\section*{Lamperti distribution of the on-time fraction of a blinking emitter}

A blinking emitter switches between a bright (on) state and a dark (off) state. We derive the long-time distribution of the fraction of an observation window that it spends on, when both dwell times have power-law tails with infinite mean.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The emitter alternates between the two states, and an on period begins at time zero.
\item All dwell times are independent. Their normalised densities $\psi_{\rm on}(\tau)$ and $\psi_{\rm off}(\tau)$ are the same in every cycle.
\item Both densities have power-law tails with a common exponent and positive amplitudes:
\begin{equation}\label{eq:tails}
\psi_i(\tau)\sim A_i\,\tau^{-1-a}\quad(\tau\to\infty),\qquad 0<a<1,\qquad i={\rm on},{\rm off}.
\end{equation}
\end{enumerate}

The sign $\sim$ means that the ratio of the two sides tends to one. Angle brackets average over realisations, a hat denotes the Laplace transform $\hat\psi(s)=\int_0^\infty e^{-s\tau}\psi(\tau)\,d\tau$, and complex powers take their principal values. With $T(t)$ the total on time in the window $[0,t]$, we define
\begin{equation}
p_t=\frac{T(t)}{t},\qquad R=\frac{A_{\rm on}}{A_{\rm off}},\qquad m=\frac{R}{1+R}.
\end{equation}

\subsection*{Step 1: the tails in Laplace space}

The probability that a period lasts longer than $\tau$ is the survival function $W_i(\tau)=\int_\tau^\infty\psi_i(\tau')\,d\tau'$. Integration by parts gives $\hat W_i(s)=[1-\hat\psi_i(s)]/s$, and integration of \eqref{eq:tails} gives $W_i\sim(A_i/a)\,\tau^{-a}$. Since $a<1$, the transform of $\tau^{-a}$ exists and equals $\Gamma(1-a)s^{a-1}$. The Abelian theorem for Laplace transforms then yields, for $s\to0$,
\begin{equation}\label{eq:small}
\hat W_i(s)\sim B_i s^{a-1},\qquad 1-\hat\psi_i(s)\sim B_i s^a,\qquad B_i=\frac{\Gamma(1-a)}{a}A_i .
\end{equation}
The factor $\Gamma(1-a)/a$ is the same for both states, so $B_{\rm on}/B_{\rm off}=R$.

\subsection*{Step 2: the sum over switching histories}

For $s>0$ and $u\ge0$ define the double transform
\begin{equation}
G(s,u)=\int_0^\infty dt\,e^{-st}\left\langle e^{-uT(t)}\right\rangle .
\end{equation}
An on period of length $\tau$ advances both $t$ and $T$, so it carries the weight $e^{-(s+u)\tau}$. An off period leaves $T$ unchanged and carries $e^{-s\tau}$. By independence, each completed on--off cycle contributes the factor $\hat\psi_{\rm on}(s+u)\hat\psi_{\rm off}(s)$, which is less than one.

After $n$ completed cycles the window ends in one of two ways. It ends during the next on period, which contributes $\hat W_{\rm on}(s+u)$, or during the off period that follows, which contributes $\hat\psi_{\rm on}(s+u)\hat W_{\rm off}(s)$. Summing the geometric series over $n\ge0$ gives
\begin{equation}\label{eq:G}
G(s,u)=\frac{\hat W_{\rm on}(s+u)+\hat\psi_{\rm on}(s+u)\,\hat W_{\rm off}(s)}{1-\hat\psi_{\rm on}(s+u)\,\hat\psi_{\rm off}(s)} .
\end{equation}
Using $\hat W_i(s)=[1-\hat\psi_i(s)]/s$ in the numerator turns this into
\begin{equation}\label{eq:G2}
G(s,u)=\frac1s-\frac{u}{s}\,\frac{\hat W_{\rm on}(s+u)}{1-\hat\psi_{\rm on}(s+u)\,\hat\psi_{\rm off}(s)} .
\end{equation}
In particular $G(s,0)=1/s$, so the probabilities of all histories add to one.

\subsection*{Step 3: the long-time limit}

To stretch the window by a factor $1/\epsilon$, introduce
\begin{equation}
H_\epsilon(t)=\left\langle e^{-u\epsilon T(t/\epsilon)}\right\rangle=\left\langle e^{-ut\,p_{t/\epsilon}}\right\rangle .
\end{equation}
A change of integration variable shows that its Laplace transform in $t$ is $\epsilon G(\epsilon s,\epsilon u)$. We evaluate \eqref{eq:G} at these arguments with \eqref{eq:small} and let $\epsilon\to0$. Because $\hat\psi_{\rm on}\to1$, the numerator behaves as $\epsilon^{a-1}[B_{\rm on}(s+u)^{a-1}+B_{\rm off}s^{a-1}]$. The denominator is the sum of $1-\hat\psi_{\rm on}$ and $1-\hat\psi_{\rm off}$ minus their product. The product is of order $\epsilon^{2a}$, so the denominator behaves as $\epsilon^a[B_{\rm on}(s+u)^a+B_{\rm off}s^a]$. The powers of $\epsilon$ cancel:
\begin{equation}\label{eq:scaling}
\lim_{\epsilon\to0}\epsilon\,G(\epsilon s,\epsilon u)=\frac{R(s+u)^{a-1}+s^{a-1}}{R(s+u)^a+s^a}.
\end{equation}

This limit implies that $p_t$ has a limiting distribution. The functions $H_\epsilon$ lie between $0$ and $1$, and their slopes are bounded in magnitude by $u$, because $T$ grows at most at unit rate. By the Arzel\`a--Ascoli theorem, every sequence $\epsilon\to0$ has a subsequence along which $H_\epsilon$ converges to a continuous function. All such limits have the transform \eqref{eq:scaling}, so they coincide by the uniqueness of Laplace transforms.

Setting $t=1$ shows that $\langle\exp(-u\,p_{1/\epsilon})\rangle$ converges for every $u\ge0$. Since $0\le p_t\le1$, the continuity theorem for Laplace transforms gives convergence in distribution to a random variable $p$ on $[0,1]$. Hence $H_\epsilon(t)\to\langle e^{-utp}\rangle$, whose transform in $t$ is $\langle1/(s+up)\rangle$. Equating this to \eqref{eq:scaling} with $u=1$ and $s=z$ gives the Stieltjes transform of the limit law:
\begin{equation}\label{eq:S}
S(z)\equiv\left\langle\frac1{z+p}\right\rangle=\frac{R(1+z)^{a-1}+z^{a-1}}{R(1+z)^a+z^a}.
\end{equation}

\subsection*{Step 4: inversion}

The average in \eqref{eq:S} is analytic in the plane cut along $[-1,0]$. With $w=z/(1+z)$ the right side reads
\begin{equation}\label{eq:w}
S(z)=\frac1{1+z}\,\frac{R+w^{a-1}}{R+w^a}.
\end{equation}
Off the cut we have $|\arg w|<\pi$, so $|\arg w^a|<\pi a$ and $R+w^a$ cannot vanish. Both sides are therefore analytic there, and the identity theorem extends their equality from $z>0$ to the whole cut plane.

A point mass at $p=0$ would have the weight $\lim_{z\downarrow0}zS(z)$, which corresponds to $w\to0$. One at $p=1$ would have the weight $\lim_{z\uparrow-1}(1+z)S(z)$, which corresponds to $w\to\infty$. By \eqref{eq:w} both limits vanish.

For $0<x<1$ we approach the cut from above. The relation $\mathrm{Im}\,(p-x+i0)^{-1}=-\pi\delta(p-x)$ gives the density of $p$ at the value $x$ as
\begin{equation}\label{eq:inv}
f(x)=-\frac1\pi\,\mathrm{Im}\,S(-x+i0).
\end{equation}
At this point $z^a=x^ae^{i\pi a}$ and $z^{a-1}=-x^{a-1}e^{i\pi a}$, so $S=N/D$ with
\begin{equation}
N=R(1-x)^{a-1}-x^{a-1}e^{i\pi a},\qquad D=R(1-x)^a+x^ae^{i\pi a}.
\end{equation}
Since $\mathrm{Im}\,D>0$, the boundary values are finite and continuous, and the density describes the whole distribution. We write $N/D=ND^*/|D|^2$, where the star denotes complex conjugation. The imaginary part of the numerator comes from the two cross terms:
\begin{equation}
\begin{aligned}
\mathrm{Im}(ND^*)&=-R\sin(\pi a)\left[x^a(1-x)^{a-1}+x^{a-1}(1-x)^a\right]\\
&=-R\sin(\pi a)\,x^{a-1}(1-x)^{a-1}.
\end{aligned}
\end{equation}
Inserting this and $|D|^2$ into \eqref{eq:inv} gives the \emph{Lamperti density}, the limit law of the on-time fraction under the three premises:
\begin{equation}\label{eq:lamperti}
f(x)=\frac{\sin\pi a}{\pi}\,\frac{R\,x^{a-1}(1-x)^{a-1}}{R^2(1-x)^{2a}+x^{2a}+2R\,x^a(1-x)^a\cos\pi a}.
\end{equation}
It has integrable divergences at both ends, proportional to $x^{a-1}$ and $(1-x)^{a-1}$.

\subsection*{Step 5: cumulative distribution and moments}

Differentiation shows that $dD/dx=-aN$, so \eqref{eq:inv} becomes $f=(\pi a)^{-1}\,d(\arg D)/dx$. Since $\arg D=0$ at $x=0$, the probability that $p\le x$ is
\begin{equation}\label{eq:cdf}
F(x)=\frac{\arg D}{\pi a}=\frac1{\pi a}\left[\frac\pi2-\arctan\frac{R(1-x)^a+x^a\cos\pi a}{x^a\sin\pi a}\right].
\end{equation}
At $x=1$ we have $\arg D=\pi a$, which confirms the normalisation. The argument equals $\pi a/2$ when the two terms of $D$ have equal modulus, so the median is $R^{1/a}/(1+R^{1/a})$.

For the moments put $v=1/z$. The definition of $S$ gives $zS=1-\langle p\rangle v+\langle p^2\rangle v^2+O(v^3)$, while the right side of \eqref{eq:S} gives
\begin{equation}
\begin{aligned}
zS&=1-\frac{mv(1+v)^{a-1}}{1+m\left[(1+v)^a-1\right]}\\
&=1-mv+m(1-a+am)v^2+O(v^3).
\end{aligned}
\end{equation}
Comparing coefficients, and subtracting $m^2$ from the second moment, we obtain
\begin{equation}\label{eq:moments}
\langle p\rangle=m=\frac{R}{1+R},\qquad \mathrm{Var}\,p=(1-a)\,m(1-m)=\frac{(1-a)R}{(1+R)^2}.
\end{equation}
Because $p_t$ is bounded, its mean and variance converge to these values. The limiting variance is positive, so lengthening the window does not make the time averages of independent, statistically identical emitters agree.

\subsection*{Step 6: an on-time cutoff}

We model a cutoff time $t_c$ by replacing $W_{\rm on}(\tau)$ with $W_{\rm on}(\tau)e^{-\tau/t_c}$. This survival function arises if each event of an independent Poisson process of rate $1/t_c$ ends any on period in progress. Construct the processes with and without cutoff from the same sequence of dwell times. They coincide on $[0,t]$ if no Poisson event falls in that window, which has probability $e^{-t/t_c}$. For any interval $J$, the probabilities $P_c$ with cutoff and $P$ without it therefore obey
\begin{equation}\label{eq:cut}
\left|P_c(p_t\in J)-P(p_t\in J)\right|\le1-e^{-t/t_c}\le\frac{t}{t_c}.
\end{equation}
Thus \eqref{eq:lamperti} also holds with a cutoff, in the joint limit $t\to\infty$ and $t/t_c\to0$ at fixed $\psi_{\rm on}$ and $\psi_{\rm off}$.

\subsection*{Numerical illustration: a model nanocrystal}

Consider a model emitter standing for a CsPbBr$_3$ nanocrystal observed below its on-time cutoff. Its parameters are assumed, and the results belong to the model. For the dwell times without cutoff we assume Mittag-Leffler densities, whose transforms and tail amplitudes are
\begin{equation}\label{eq:ML}
\hat\psi_i(s)=\frac1{1+(\tau_is)^a},\qquad A_i=\frac{a\,\tau_i^a}{\Gamma(1-a)}.
\end{equation}
We assume $a=0.6$, $\tau_{\rm on}=0.03$~ms, $\tau_{\rm off}=0.01$~ms and $t_c=10$~s, and take a window $t=0.1$~s. The amplitude ratio is $R=(\tau_{\rm on}/\tau_{\rm off})^a=1.93$.

By \eqref{eq:cut}, the cutoff changes any probability in this window by at most 1.0 percentage points. To find the effect of the finite window on the mean without cutoff, note that $-\partial G/\partial u$ at $u=0$ is the transform of $\langle T(t)\rangle$. Equations \eqref{eq:G2} and \eqref{eq:ML} give
\begin{equation}
-\left.\frac{\partial G}{\partial u}\right|_{u=0}=\frac m{s^2}+\frac{1-m}{s}\,\frac{(\theta s)^a}{s\left[1+(\theta s)^a\right]},\qquad\theta=m^{1/a}\tau_{\rm off}.
\end{equation}
The last fraction is the transform of the Mittag-Leffler survival function $W_\theta$ with time scale $\theta$, whose tail is $(\theta/\tau)^a/\Gamma(1-a)$. Division by $s$ corresponds to integration over time, so
\begin{equation}
\langle p_t\rangle-m=\frac{1-m}{t}\int_0^tW_\theta(\tau)\,d\tau\sim\frac{1-m}{\Gamma(2-a)}\left(\frac\theta t\right)^a .
\end{equation}
For our window this leading term is 0.10 percentage points.

In the limit law, \eqref{eq:moments} gives a mean on-time fraction of 0.659 and a standard deviation of 0.300, and the median is 0.750. By \eqref{eq:cdf}, 7.25\% of identical model emitters are on for less than a fraction 0.1 of the window, while 28.1\% are on for more than a fraction 0.9 of it.

The on-time fraction $x$ is varied in the plot of the density \eqref{eq:lamperti}, drawn for the model exponent $a=0.6$ and for a smaller and a larger one, all at $R=1.93$ and hence with the same mean $m=0.659$. For the smaller exponent the weight gathers at the two ends, so that an emitter tends to be on or off for nearly the whole window, and the model emitter still has a broad distribution that favours the bright end. For the larger exponent a peak forms near $m$, in line with the factor $1-a$ in the variance, although the density still diverges at both ends.

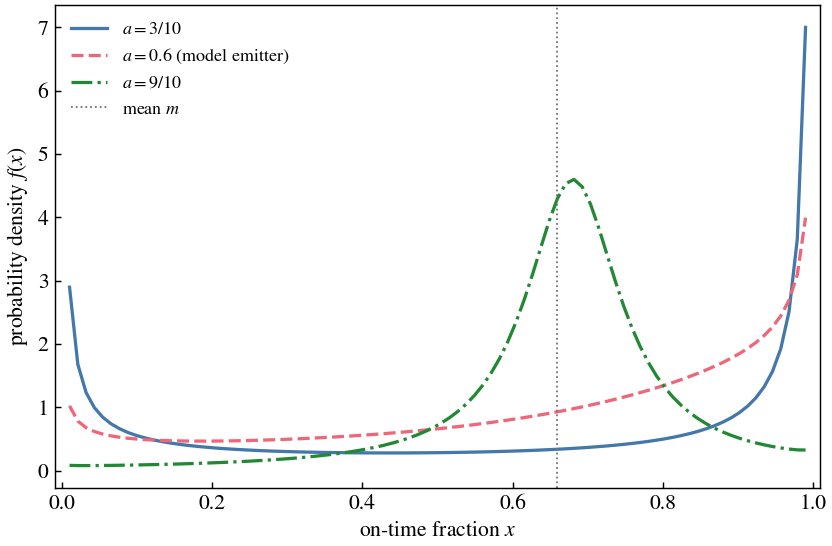

